# Ammonia absorption in a slow-light photonic crystal guide

## Problem

I send light of vacuum wavelength $\lambda$ = 1512 nm through a model silicon photonic crystal guide of length $L$ = 1 mm. The evanescent field of the mode reaches into an ideal gas that fills the holes and the surroundings. The gas is at $T$ = 300 K and $p$ = 100 kPa and contains a mole fraction $x$ = 500 ppm of ammonia. The parameters in the table are assumed, so all results belong to this model.

| Assumed parameter | Value |
|---|---|
| Ammonia absorption cross section at $\lambda$, $\sigma$ | 5 × 10⁻²¹ cm² |
| Index of the gas, $n_{\rm gas}$ | 1 |
| Group index of the mode, $n_g$ | 30 |
| Fraction of the electric energy in the gas, $f$ | 0.1 |
| Background power loss coefficient, $\alpha_0$ | 5 cm⁻¹ |
| Smallest resolvable output change divided by launched power, $s$ | 10⁻⁶ |

**(a)** Derive the factor $\Gamma$ that converts the absorption coefficient $\alpha_{\rm gas}$ of the free gas into the modal absorption coefficient.

**(b)** Find $\Gamma$ and the fractional drop in output power caused by the ammonia.

**(c)** Find the best length and the detection limit at fixed launched power and fixed $s$. Compare with a fast guide that has the same $f$, an assumed group index of 4 and an assumed background loss of 1 cm⁻¹.

**(d)** Check the formula on a solvable crystal: alternating layers of a dielectric, with assumed index $n_1$ = 3.5 and thickness $d_1$ = 50 nm, and of the gas, with assumed thickness $d_2$ = 309 nm.

## Premises and conventions

Fields vary as $e^{-i\omega t}$, $k_0=\omega/c$, and every $\alpha$ refers to power. The media are linear, isotropic and non-magnetic. Without ammonia, the relative permittivity $\varepsilon(\mathbf r)$ is real, independent of frequency and periodic along $z$ with period $a$.

I take a bound, non-degenerate Bloch mode, $\mathbf E(z+a)=e^{ika}\mathbf E(z)$, with real $k$ and power $P>0$. Its indices are $n_{\rm eff}=k/k_0$ and $n_g=c\,dk/d\omega$. With volume integrals taken over one period and the whole cross section, I define

$$P=\tfrac12\,\mathrm{Re}\int(\mathbf E\times\mathbf H^*)\cdot\hat{\mathbf z}\,dA,\qquad U=\tfrac14\int\left(\varepsilon_0\varepsilon|\mathbf E|^2+\mu_0|\mathbf H|^2\right)dV,$$

$$f=\frac{\int_{\rm gas}\varepsilon|\mathbf E|^2\,dV}{\int\varepsilon|\mathbf E|^2\,dV}.$$

Ammonia enters as a uniform complex change $\delta n$ of the gas index, which I keep to first order. Its line shape belongs to $\delta n$, while $n_g$ and $f$ are those of the mode without ammonia. I treat the background loss as a separate factor $e^{-\alpha_0L}$, independent of the gas, and take the ends of the guide to be reflectionless.

## Solution

### (a) The enhancement factor

The mode obeys $\nabla\times\mathbf E=i\omega\mu_0\mathbf H$ and $\nabla\times\mathbf H=-i\omega\varepsilon_0\varepsilon\mathbf E$. I compare it with a neighbouring mode, marked by primes, that has frequency $\omega+\delta\omega$, permittivity $\varepsilon+\delta\varepsilon$ and wavenumber $k+\delta k$. Expanding the divergence and inserting both pairs of curl equations gives

$$\nabla\cdot(\mathbf E^*\times\mathbf H'+\mathbf E'\times\mathbf H^*)=i\,\delta\omega\,\mu_0\,\mathbf H^*\cdot\mathbf H'+i\varepsilon_0(\omega'\varepsilon'-\omega\varepsilon)\,\mathbf E^*\cdot\mathbf E'.$$

I integrate this over one period. No flux leaves sideways, because the mode is bound. The fluxes through the two end faces differ by the factor $e^{i\delta k\,a}$, and each equals $4P$ at zeroth order. The left side is therefore $4iaP\,\delta k$ at first order, and

$$4aP\,\delta k=4U\,\delta\omega+\omega\varepsilon_0\int\delta\varepsilon\,|\mathbf E|^2\,dV.\tag{1}$$

The primed fields were never conjugated, so (1) holds for complex $\delta\varepsilon$ and $\delta k$.

Setting $\delta\varepsilon=0$ in (1) relates the group index to the stored energy:

$$n_g=\frac{cU}{aP}.\tag{2}$$

Next I use $\nabla\cdot(\mathbf E\times\mathbf H^*)=i\omega\left(\mu_0|\mathbf H|^2-\varepsilon_0\varepsilon|\mathbf E|^2\right)$. The vector $\mathbf E\times\mathbf H^*$ is periodic, so the left side integrates to zero over a period. The electric and magnetic energies are thus equal, and $\varepsilon_0\int\varepsilon|\mathbf E|^2dV=2U$.

Now I set $\delta\omega=0$ and put $\delta\varepsilon=2n_{\rm gas}\,\delta n=2\varepsilon\,\delta n/n_{\rm gas}$ in the gas. The last term of (1) becomes $4\omega Uf\,\delta n/n_{\rm gas}$. Eliminating $U/(aP)$ with (2) gives $\delta k=k_0(n_g/n_{\rm gas})f\,\delta n$, that is,

$$\boxed{\;\Gamma\equiv\left(\frac{\partial n_{\rm eff}}{\partial n_{\rm gas}}\right)_{\omega}=\frac{n_g}{n_{\rm gas}}\,f\;}\tag{3}$$

Absorption is the imaginary part $\kappa$ of $\delta n$. A plane wave in the free gas loses power at the rate $\alpha_{\rm gas}=2k_0\kappa$ per unit length. Since $\Gamma$ is real, the mode loses power to the gas at the rate

$$\alpha_{\rm mode}=2\,\mathrm{Im}\,\delta k=\Gamma\,\alpha_{\rm gas}.\tag{4}$$

The integrand in the definition of $f$ is non-negative, so $f\le1$. That bound does not pass to $\Gamma$: by (2), the energy stored per unit length at a given power is $n_gP/c$, which grows with the group index. From (3), $\Gamma>1$ whenever $n_g>n_{\rm gas}/f$. A plane wave in the free gas has $f=1$ and $n_g=n_{\rm gas}$, which returns $\Gamma=1$.

### (b) Size of the signal

Equation (3) gives

$\Gamma$ = (30/1) × 0.1 = **3**.

The guide absorbs more per unit length than the free gas, because its group index exceeds the threshold $n_{\rm gas}/f$ = 10.

The ideal gas law gives the total number density,

$N=p/(k_BT)$ = (1.00 × 10⁵ Pa)/(4.14 × 10⁻²¹ J) = 2.41 × 10¹⁹ cm⁻³.

The ammonia density is $xN$ = 1.21 × 10¹⁶ cm⁻³, so

$\alpha_{\rm gas}=\sigma xN$ = (5 × 10⁻²¹ cm²)(1.21 × 10¹⁶ cm⁻³) = 6.04 × 10⁻⁵ cm⁻¹.

This corresponds to $\kappa=\alpha_{\rm gas}\lambda/(4\pi)$ = 7.26 × 10⁻¹⁰. By (4), $\alpha_{\rm mode}$ = 1.81 × 10⁻⁴ cm⁻¹.

For a launched power $P_{\rm in}$ the output is $P_{\rm out}=P_{\rm in}\,e^{-(\alpha_0+\Gamma\alpha_{\rm gas})L}$. I call the output without ammonia $P_0$ and the drop caused by ammonia $\Delta P$. To first order in the gas absorption,

$$\frac{\Delta P}{P_0}=1-e^{-\Gamma\alpha_{\rm gas}L}\simeq\Gamma\alpha_{\rm gas}L,$$

and with the numbers

$\Delta P/P_0$ = (1.81 × 10⁻⁴ cm⁻¹)(0.100 cm) = **1.81 × 10⁻⁵**.

A free beam needs a path $\Gamma L$ = 3 mm for the same fractional drop.

### (c) Best length and detection limit

The resolution $s$ refers to the launched power, so I need

$$\frac{\Delta P}{P_{\rm in}}\simeq\Gamma\,\sigma xN\,L\,e^{-\alpha_0L}.$$

The derivative of $Le^{-\alpha_0L}$ is $(1-\alpha_0L)e^{-\alpha_0L}$, so the signal peaks at $L_{\rm opt}=1/\alpha_0$. There it equals $\Gamma\sigma xN/(e\alpha_0)$, where $e$ is the base of natural logarithms. Setting this equal to $s$ gives the detection limit

$$x_{\min}=\frac{e\,\alpha_0\,s}{\Gamma\sigma N}=\frac{e\,s\,n_{\rm gas}}{\sigma N}\,\frac{\alpha_0}{n_gf}.\tag{5}$$

With $\sigma N$ = 0.121 cm⁻¹, I obtain:

| Guide | $\Gamma$ | $\alpha_0$ (cm⁻¹) | $L_{\rm opt}$ (mm) | $x_{\min}$ (ppm) |
|---|---|---|---|---|
| Slow | 3 | 5 | 2 | 37.5 |
| Fast | 0.400 | 1 | 10 | 56.3 |

At equal $f$, equation (5) says that slowing the light lowers the detection limit if it raises $n_g$ by a larger factor than it raises $\alpha_0$. Here the two factors are 7.5 and 5.0. The slow guide therefore detects a mole fraction smaller by a factor of 1.5, in a length shorter by a factor of 5.0.

The signal $\Delta P/P_{\rm in}$ is plotted against $L$ for both guides at $x$ = 500 ppm and $f$ = 0.1. Each curve starts with the slope $\Gamma\alpha_{\rm gas}$ and peaks at $L_{\rm opt}=1/\alpha_0$, where it stands above the resolution $s$ by the factor $x/x_{\min}$. The slow guide has the higher peak, but beyond $L$ = 5.0 mm its larger background loss leaves it with the weaker signal.

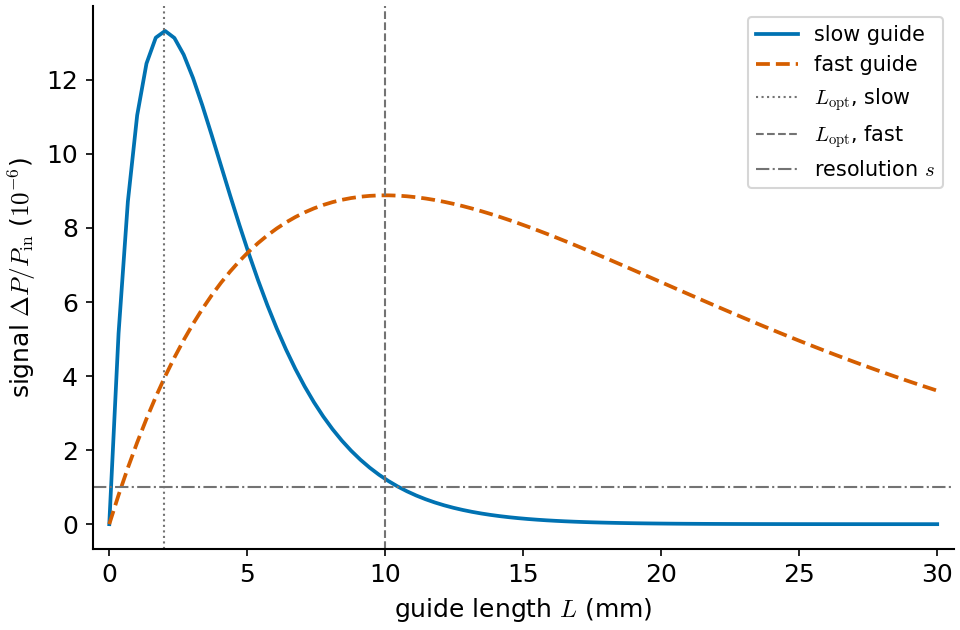

### (d) Check on a layered crystal

For propagation normal to the layers there is no sideways flux, so the derivation in (a) holds per unit area. I write $n_2=n_{\rm gas}$ and $\phi_j=n_jk_0d_j$. The field $E$ and the scaled slope $G=k_0^{-1}dE/dz$ are continuous at the interfaces. At a distance $\zeta$ into layer $j$, where they start with the values $E_j$ and $G_j$,

$$E=E_j\cos(n_jk_0\zeta)+\frac{G_j}{n_j}\sin(n_jk_0\zeta).\tag{6}$$

One layer thus multiplies the column $(E,G)$ by

$$M_j=\begin{pmatrix}\cos\phi_j&n_j^{-1}\sin\phi_j\\-n_j\sin\phi_j&\cos\phi_j\end{pmatrix}.$$

The product $M_2M_1$ has unit determinant and eigenvalues $e^{\pm ika}$, with $a=d_1+d_2$. Half its trace gives

$$\cos ka=\cos\phi_1\cos\phi_2-\frac12\left(\frac{n_1}{n_2}+\frac{n_2}{n_1}\right)\sin\phi_1\sin\phi_2.\tag{7}$$

On the branch $0<ka<\pi$ I find $ka/\pi$ = 0.9705. Differentiating (7) with respect to frequency gives $n_g$ = 18.122. I then start (6) from the eigenvector belonging to $e^{ika}$ and integrate $n_j^2|E|^2$ over both layers, which gives $f$ = 0.14089.

I can now find $\Gamma$ in three ways:

- From the energy fraction, $n_gf/n_{\rm gas}$ = 2.5533.
- From the derivative of (7) with respect to $n_2$ at fixed frequency, $\partial n_{\rm eff}/\partial n_2$ = 2.5533.
- From (7) solved for complex $k$ with $n_2=n_{\rm gas}+i\kappa$ and the $\kappa$ of part (b), without expanding in $\kappa$, $2\,\mathrm{Im}\,k/\alpha_{\rm gas}$ = 2.5533.

The three values agree, and this solution of Maxwell's equations has $\Gamma>1$ with $f<1$.